\section*{Focal depth and aberration in internal-modification dicing}

\textbf{Premises and conventions.} A laser beam of vacuum wavelength $\lambda$ is focused through the flat entrance face of a wafer onto its interior. The face is the plane $z=0$, and the depth $z$ is counted into the wafer along the optical axis, which is normal to the face. The medium at $z<0$ is air, with its index set to 1. The wafer is modelled as homogeneous, isotropic, lossless and optically linear, with refractive index $n>1$. It is thicker than every depth considered, and light returned by its back face is left out of the model.

The objective has numerical aperture $\mathrm{NA}<1$ and is free of aberration in air. It obeys the sine condition: a ray that leaves it at the angle $\theta_1$ to the axis has passed the pupil at a radius proportional to $s=\sin\theta_1$, with $0\le s\le\mathrm{NA}$. The objective is first focused on the entrance face and then moved toward the wafer by a distance $d>0$ that is smaller than its working distance. Throughout we abbreviate
\begin{equation}\label{eq:abbr}
u=s^2,\qquad U=\mathrm{NA}^2,\qquad a=\sqrt{1-u},\qquad b=\sqrt{n^2-u},
\end{equation}
so that $b^2-a^2=n^2-1$. The values of $a$ and $b$ at the rim of the pupil, $u=U$, are $a_m$ and $b_m$.

\subsection*{Problem 1. The crossing depth of one ray}

Find the distance from the axis at which a ray with $s>0$ enters the wafer, and the depth $z_c$ at which it crosses the axis. Use Snell's law, and confirm the result with Fermat's principle.

\textbf{Solution.} Without the wafer all rays would meet on the axis at $z=d$. A ray aimed at that point meets the entrance face at the radius
\begin{equation}\label{eq:r0}
r_0=d\tan\theta_1=\frac{d\,s}{a}.
\end{equation}
Snell's law gives $\sin\theta_2=s/n$ for the angle inside the wafer, and hence $\tan\theta_2=s/b$. The refracted ray stays in the plane of incidence, which contains the axis. It therefore cuts the axis, at the depth $r_0/\tan\theta_2$:
\begin{equation}\label{eq:zc}
z_c=d\,\frac{\tan\theta_1}{\tan\theta_2}=d\,\frac{b}{a}=d\sqrt{\frac{n^2-s^2}{1-s^2}}.
\end{equation}

For the second route, start on a spherical wavefront in air that is centred on $z=d$. The optical path from this wavefront to a point of the face at radius $r$, and from there to the axial point at depth $z$, is
\begin{equation}
L(r)=\text{const}-\sqrt{r^2+d^2}+n\sqrt{r^2+z^2}.
\end{equation}
The condition $\partial L/\partial r=0$ at $r>0$ requires $\sqrt{r^2+z^2}=n\sqrt{r^2+d^2}$, that is, $z^2=n^2d^2+(n^2-1)r^2$. Inserting $r=r_0$ from \eqref{eq:r0} gives $z^2=d^2(n^2-s^2)/(1-s^2)$, in agreement with \eqref{eq:zc}.

\subsection*{Problem 2. Paraxial focus, marginal focus and spread}

(a) Show that the crossing depth increases with $s$, and find the ends of the axial segment on which the rays cross. (b) Find the length of that segment and its leading term at small aperture. (c) Decide whether the leading term lies above or below the full result.

\textbf{Solution.} (a) From \eqref{eq:abbr}, $\mathrm{d}a/\mathrm{d}u=-1/(2a)$ and $\mathrm{d}b/\mathrm{d}u=-1/(2b)$. Then
\begin{equation}\label{eq:slope}
\frac{\mathrm{d}z_c}{\mathrm{d}u}=d\left(\frac{b}{2a^3}-\frac{1}{2ab}\right)=\frac{d\,(n^2-1)}{2a^3b}>0 .
\end{equation}
Rays from the outer pupil thus cross deeper than rays from the inner pupil. The shallow end of the segment is the paraxial limit $s\to0$, and the deep end belongs to the marginal ray $s=\mathrm{NA}$:
\begin{equation}\label{eq:ends}
z_p=n\,d,\qquad z_m=d\sqrt{\frac{n^2-\mathrm{NA}^2}{1-\mathrm{NA}^2}} .
\end{equation}
A step of the objective therefore moves the paraxial focus by $n$ times that step.

(b) The uncorrected longitudinal focal spread is the difference
\begin{equation}\label{eq:spread}
\Delta z=z_m-z_p=d\left(\sqrt{\frac{n^2-\mathrm{NA}^2}{1-\mathrm{NA}^2}}-n\right).
\end{equation}
It is proportional to $d$, so the fractional spread $\Delta z/z_p$ is fixed by $n$ and $\mathrm{NA}$ and does not depend on the depth. To expand it, write $\Delta z=d\,(b_m-na_m)/a_m$ and multiply numerator and denominator by $b_m+na_m$. Since $b_m^2-n^2a_m^2=(n^2-1)U$,
\begin{equation}\label{eq:rational}
\Delta z=\frac{d\,(n^2-1)\,U}{a_m\,(b_m+na_m)} .
\end{equation}
The spread vanishes for $n\to1$, where the face no longer refracts. For $U\to0$ the denominator tends to $2n$, and the leading term is
\begin{equation}\label{eq:lead}
\Delta z_0=\frac{d\,(n^2-1)\,\mathrm{NA}^2}{2n}.
\end{equation}

(c) Dividing \eqref{eq:lead} by \eqref{eq:rational} gives
\begin{equation}\label{eq:ratio}
\frac{\Delta z_0}{\Delta z}=\frac{a_m\,(b_m+na_m)}{2n}.
\end{equation}
Because $a_m<1$ and $b_m<n$, this ratio is below 1. The leading term underestimates the spread at every aperture with $0<\mathrm{NA}<1$.

\subsection*{Problem 3. Sharing of the power along the axis}

Assume that the transmitted power is spread uniformly over the area of the pupil. (a) Find the fraction of the power carried by rays that cross the axis at depths smaller than $z$, and the fraction per unit depth. (b) Find the median crossing depth. (c) Find the largest aperture for which $\Delta z/z_p$ does not exceed a prescribed value $\varepsilon$.

\textbf{Solution.} (a) Squaring \eqref{eq:zc} and solving for $u$ identifies the pupil zone that crosses at the depth $z$:
\begin{equation}\label{eq:inverse}
u(z)=\frac{z^2-n^2d^2}{z^2-d^2}=1-\frac{(n^2-1)\,d^2}{z^2-d^2},\qquad z_p\le z\le z_m .
\end{equation}
By the sine condition, the pupil area inside a zone is proportional to $u$. As $z_c$ increases with $u$, the fraction sought is $u(z)/U$. Its derivative is the fraction per unit depth,
\begin{equation}\label{eq:density}
p(z)=\frac{2\,(n^2-1)\,d^2\,z}{U\,(z^2-d^2)^2}.
\end{equation}
Equivalently, $p$ is the reciprocal of $U\,\mathrm{d}z_c/\mathrm{d}u$, which by \eqref{eq:slope} is proportional to $a^3b$. Both $a$ and $b$ fall as $u$ grows, so $p$ decreases from the paraxial to the marginal end, and
\begin{equation}\label{eq:pratio}
\frac{p(z_m)}{p(z_p)}=\frac{a_m^3\,b_m}{n}.
\end{equation}

(b) Half of the power lies inside the zone $u=U/2$. The median crossing depth is therefore
\begin{equation}\label{eq:median}
z_{1/2}=d\sqrt{\frac{2n^2-U}{2-U}} .
\end{equation}
Since $p$ decreases with depth, the median is shallower than the midpoint $(z_p+z_m)/2$ of the segment.

(c) The marginal depth increases with the aperture, so the limit is reached when $z_m=(1+\varepsilon)\,nd$. Inserting this depth in \eqref{eq:inverse} cancels $d$ and leaves
\begin{equation}\label{eq:namax}
\mathrm{NA}_{\varepsilon}=n\sqrt{\frac{(1+\varepsilon)^2-1}{n^2(1+\varepsilon)^2-1}} .
\end{equation}

\subsection*{Problem 4. The wave aberration and its correction}

Describe the beam as a superposition of scalar plane waves with time factor $e^{-i\omega t}$ and $k=2\pi/\lambda$, and take the transmission coefficient of the face to be real and positive. (a) Find the phase of each wave on the axis inside the wafer, and relate it to $z_c$. (b) Find the optical path that must be added in the pupil to bring all rays to one chosen depth $z_t$, and the range of that path when $z_p<z_t<z_m$.

\textbf{Solution.} (a) In air a wave with transverse wave number $ks$ has the axial wave number $ka$. All waves would be in phase at $z=d$, so their phases on the axis are $ka\,(z-d)$, and they reach the face with the phases $-kad$. The transverse wave number is conserved at the face. Inside, the axial wave number is therefore $\sqrt{n^2k^2-k^2s^2}=kb$, and the phase on the axis is $kW$ with
\begin{equation}\label{eq:W}
W(u;z)=z\,b-d\,a=z\sqrt{n^2-u}-d\sqrt{1-u}.
\end{equation}
The variation of $W$ across the pupil is the wave aberration at the depth $z$. Its slope is
\begin{equation}\label{eq:Wslope}
\frac{\partial W}{\partial u}=\frac{d}{2a}-\frac{z}{2b}=\frac{z_c(u)-z}{2b}.
\end{equation}
The phase is stationary at the zone whose rays cross the axis at $z$, which recovers \eqref{eq:zc} from the wave picture. Because $z_c$ differs from zone to zone, there is no depth at which $W$ is constant over the pupil. Refocusing therefore cannot remove the aberration.

(b) Add the path $-W(u;z_t)$ to each zone without changing its amplitude. The total becomes $(z-z_t)\,b$, whose slope $-(z-z_t)/(2b)$ vanishes at $z=z_t$ for every $u$. All rays then cross at $z_t$, and all waves arrive there in phase.

For $z_p<z_t<z_m$, the slope \eqref{eq:Wslope} is negative inside the zone $u_t=u(z_t)$ given by \eqref{eq:inverse} and positive outside it. Thus $W(u;z_t)$ has its minimum at $u_t$ and its maximum at the centre or at the rim. The added path spans the range
\begin{equation}\label{eq:stroke}
H=\max\bigl[W(0;z_t),\,W(U;z_t)\bigr]-W(u_t;z_t).
\end{equation}

\subsection*{Problem 5. The depth of least wavefront variance}

For the wave description assume that the transmitted amplitude is uniform over the disc of transverse wave vectors. Find the depth $z_b$ at which the variance of the uncorrected $W$ over this disc is least, and the remaining root-mean-square aberration $\sigma$. Show that $z_b$ lies between $z_p$ and $z_m$.

\textbf{Solution.} The area element of the disc is $\pi k^2\,\mathrm{d}u$, so the average of a quantity $f$ is $\langle f\rangle=U^{-1}\int_0^U f\,\mathrm{d}u$. Define
\begin{equation}
V_a=\langle a^2\rangle-\langle a\rangle^2,\qquad
V_b=\langle b^2\rangle-\langle b\rangle^2,\qquad
C=\langle ab\rangle-\langle a\rangle\langle b\rangle .
\end{equation}
By \eqref{eq:W} the variance of $W$ is $z^2V_b-2zdC+d^2V_a$. This is a quadratic in $z$ with a positive leading coefficient, and its minimum gives
\begin{equation}\label{eq:best}
z_b=d\,\frac{C}{V_b},\qquad \sigma=q\,d,\qquad q=\sqrt{V_a-\frac{C^2}{V_b}} .
\end{equation}
The mean squares are $\langle a^2\rangle=1-U/2$ and $\langle b^2\rangle=n^2-U/2$, and direct integration gives
\begin{equation}
\langle a\rangle=\frac{2\,(1-a_m^3)}{3U},\qquad
\langle b\rangle=\frac{2\,(n^3-b_m^3)}{3U}.
\end{equation}
For the mixed term consider
\begin{equation}
G(u)=-\frac{ab\,(a^2+b^2)}{4}+\frac{(n^2-1)^2}{4}\ln(a+b).
\end{equation}
The derivative of the first term is $ab/2+(a^2+b^2)^2/(8ab)$, and that of the second is $-(b^2-a^2)^2/(8ab)$. Their sum is $ab$, so
\begin{equation}
\langle ab\rangle=\frac{G(U)-G(0)}{U}.
\end{equation}
The factors $C/V_b$ and $q$ depend on $n$ and $\mathrm{NA}$ but not on $d$. Like the spread, both $z_b$ and $\sigma$ are proportional to the travel.

To locate $z_b$, take two independent zones $u$ and $u'$ and average over both, marking the quantities of the second with primes. Then $2V_b=\langle(b-b')^2\rangle$ and $2C=\langle(a-a')(b-b')\rangle$. The identity $a^2-a'^2=b^2-b'^2$ turns the second relation into
\begin{equation}
2C=\left\langle (b-b')^2\,\frac{b+b'}{a+a'}\right\rangle .
\end{equation}
The fraction is the mean of $b/a$ and $b'/a'$ with the weights $a$ and $a'$, so by Problem 2 it lies between $n$ and $z_m/d$. The ratio $C/V_b$ is a weighted mean of such fractions with weights $(b-b')^2$. It follows that $z_p<z_b<z_m$.

\subsection*{Problem 6. Small apertures and a tolerance on the travel}

(a) Find the leading terms of $z_b-z_p$ and $\sigma$ at small aperture. (b) The Strehl ratio $S$ is the axial intensity divided by the intensity that the same waves would give if they arrived in phase. Derive a lower bound on $S$ at $z_b$, and from it a travel up to which $S\ge4/5$ is guaranteed.

\textbf{Solution.} (a) Put $z=nd+\delta$, where $\delta$ is of order $Ud$ by \eqref{eq:lead}. Expanding both roots in \eqref{eq:W} gives
\begin{equation}
W=\text{const}-\frac{\delta}{2n}\,u+Ku^2+O(U^3d),\qquad K=\frac{d\,(n^2-1)}{8n^2}.
\end{equation}
The term in $u$ is a defocus, and the term in $u^2=s^4$ is the primary spherical aberration. Write $u^2=P+Uu-U^2/6$ with $P=u^2-Uu+U^2/6$. Integration shows that $\langle P\rangle=0$, $\langle uP\rangle=0$ and $\langle P^2\rangle=U^4/180$. The part $KP$ and the part linear in $u$ thus contribute separately to the variance, which is least when the linear part vanishes, at $\delta=2nKU$. To leading order,
\begin{equation}\label{eq:small}
z_b-z_p\simeq\frac{\Delta z_0}{2},\qquad
\sigma\simeq\sigma_0=\frac{KU^2}{\sqrt{180}}=\frac{d\,(n^2-1)\,\mathrm{NA}^4}{48\sqrt5\,n^2}.
\end{equation}
At small aperture the depth of least variance is the midpoint of the ray segment. The ray spread grows there as $\mathrm{NA}^2$ and the wave aberration as $\mathrm{NA}^4$.

(b) With uniform amplitude the axial field is proportional to $\langle e^{ikW}\rangle$, and this average has modulus 1 when all waves are in phase. Hence
\begin{equation}\label{eq:strehl}
S=\bigl|\langle e^{ikW}\rangle\bigr|^2=\bigl\langle\cos k(W-W')\bigr\rangle ,
\end{equation}
where the last average runs over two independent zones. At $z_b$ we have $\langle(W-W')^2\rangle=2\sigma^2$. The inequality $\cos x\ge1-x^2/2$, valid for all real $x$, then gives $S\ge1-k^2\sigma^2$ without any expansion in the aperture. The condition $k^2\sigma^2\le1/5$ is therefore sufficient for $S\ge4/5$, and with $\sigma=qd$ it reads
\begin{equation}\label{eq:tolerance}
d\le d_*=\frac{\lambda}{2\pi\sqrt5\,q}.
\end{equation}

\subsection*{Problem 7. Application to 4H-SiC}

A 4H-SiC wafer of thickness 350~$\mu$m is to be diced at $\lambda$ = 1064~nm through an air objective with NA = 0.65. Take the given index $n$ = 2.6 in the isotropic, lossless, linear model above, with the assumed uniform illumination of Problems 3 and 5; the optical results are those of this model. The compiled band gap is $E_g$ = 3.26~eV (Deguchi 2016). The paraxial focus is to lie at a depth of 200~$\mu$m.

(a) How many photons are needed for their total energy to reach the gap? (b) Find the travel, the marginal depth, the spread and the diameter of the beam on the entrance face. (c) Describe how the power is shared along the axis. (d) Find $z_b$, $\sigma$, the Strehl ratio at $z_b$, the tolerance $d_*$ and the path range needed for correction at $z_b$. (e) Find the aperture that limits the fractional spread to $\varepsilon$ = 0.1, and the greatest paraxial depth at the full aperture for which all rays cross inside the wafer.

\textbf{Solution.} (a) The photon energy is $hc/\lambda$ = 1.17~eV, and the gap is 2.80 times as large. Neither one photon nor two supply the gap energy; the least number that does is three.

(b) Equation \eqref{eq:ends} gives the travel
\begin{equation}
d=\frac{z_p}{n}=76.9\ \mu\mathrm{m}.
\end{equation}
The marginal ray has $z_m/d$ = 3.313, against $z_p/d$ = 2.6 for the paraxial rays. It crosses at $z_m$ = 254.8~$\mu$m, which is inside the wafer. By \eqref{eq:spread} the uncorrected spread is
\begin{equation}
\Delta z=0.713\,d=54.8\ \mu\mathrm{m},
\end{equation}
or 27.4\% of the paraxial depth. The leading term \eqref{eq:lead} gives 36.0~$\mu$m, which is 65.7\% of the full value, as \eqref{eq:ratio} requires. From \eqref{eq:r0} at $s=\mathrm{NA}$, the ray cone has a diameter of 132~$\mu$m on the entrance face. A dicing street with opaque borders must be at least this wide to pass the whole cone.

(c) By \eqref{eq:median}, half of the power crosses the axis between the paraxial focus and $z_{1/2}$ = 221.6~$\mu$m. This depth is shallower than the midpoint of the segment, 227.4~$\mu$m. By \eqref{eq:pratio}, the power per unit depth at the marginal end is 0.425 times that at the paraxial end.

(d) The averages of Problem 5 give $C/V_b$ = 2.897, and $q$ corresponds to 2.14~nm of aberration for each micrometre of travel. From \eqref{eq:best},
\begin{equation}
z_b=222.9\ \mu\mathrm{m},\qquad \sigma=165\ \mathrm{nm}=0.155\,\lambda .
\end{equation}
The small-aperture formula \eqref{eq:small} gives the lower value $\sigma_0$ = 109~nm. The depth of least variance lies 22.9~$\mu$m beyond the paraxial focus. To place $z_b$ itself at 200~$\mu$m, the travel would have to be shortened to 69.0~$\mu$m.

Numerical integration of \eqref{eq:strehl} with the full path \eqref{eq:W}, for the travel of part (b), gives $S$ = 0.37 at $z_b$. The tolerance \eqref{eq:tolerance} is $d_*$ = 35.4~$\mu$m, so $S\ge4/5$ is guaranteed up to a paraxial depth of 92.0~$\mu$m. The required travel exceeds $d_*$, and the computed Strehl ratio is below $4/5$. According to \eqref{eq:stroke} with $z_t=z_b$, a pupil element with a path range $H$ = 587~nm, or 0.55 wavelengths, suffices to remove the spread and restore $S=1$ at that depth.

(e) Equation \eqref{eq:namax} gives $\mathrm{NA}_\varepsilon$ = 0.445, so without correction the aperture must be reduced from 0.65 to this value to meet the limit. At the full aperture $z_m/z_p$ = 1.274 for every travel. The marginal rays therefore reach the back face when the paraxial focus is at 275~$\mu$m, after a travel of 106~$\mu$m. At that travel the uncorrected spread occupies the last 75.3~$\mu$m of the wafer thickness.

The marginal depth $z_m$ rises ever more steeply with the aperture and pulls away from the small-aperture estimate $z_p+\Delta z_0$, while the depth of least variance $z_b$ stays between $z_p$ and $z_m$. The three depths are plotted against NA for $n$ = 2.6 and the travel $d$ = 76.9~$\mu$m of part (b), which holds the paraxial focus at 200~$\mu$m. Between the two marked apertures, $\mathrm{NA}_\varepsilon$ = 0.445 and the full 0.65, the spread $z_m-z_p$ grows from 20.0 to 54.8~$\mu$m.

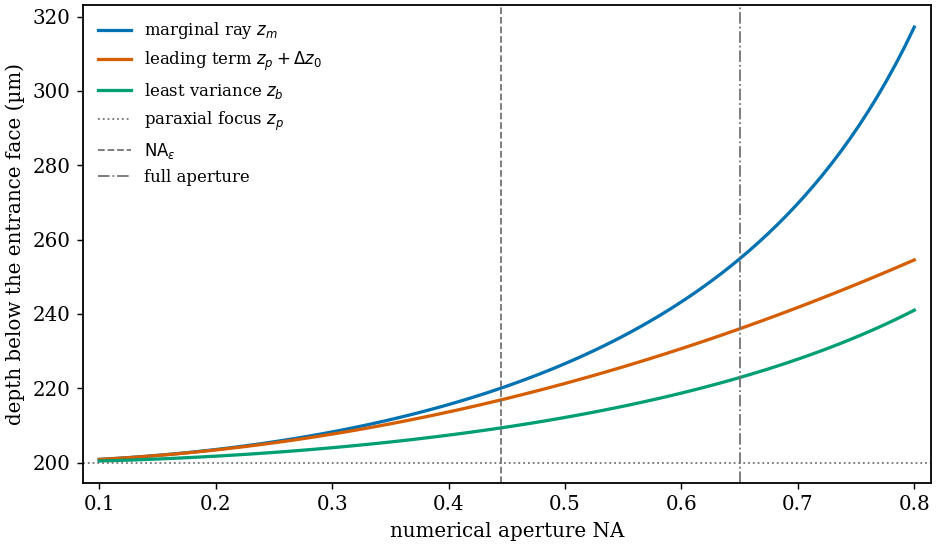

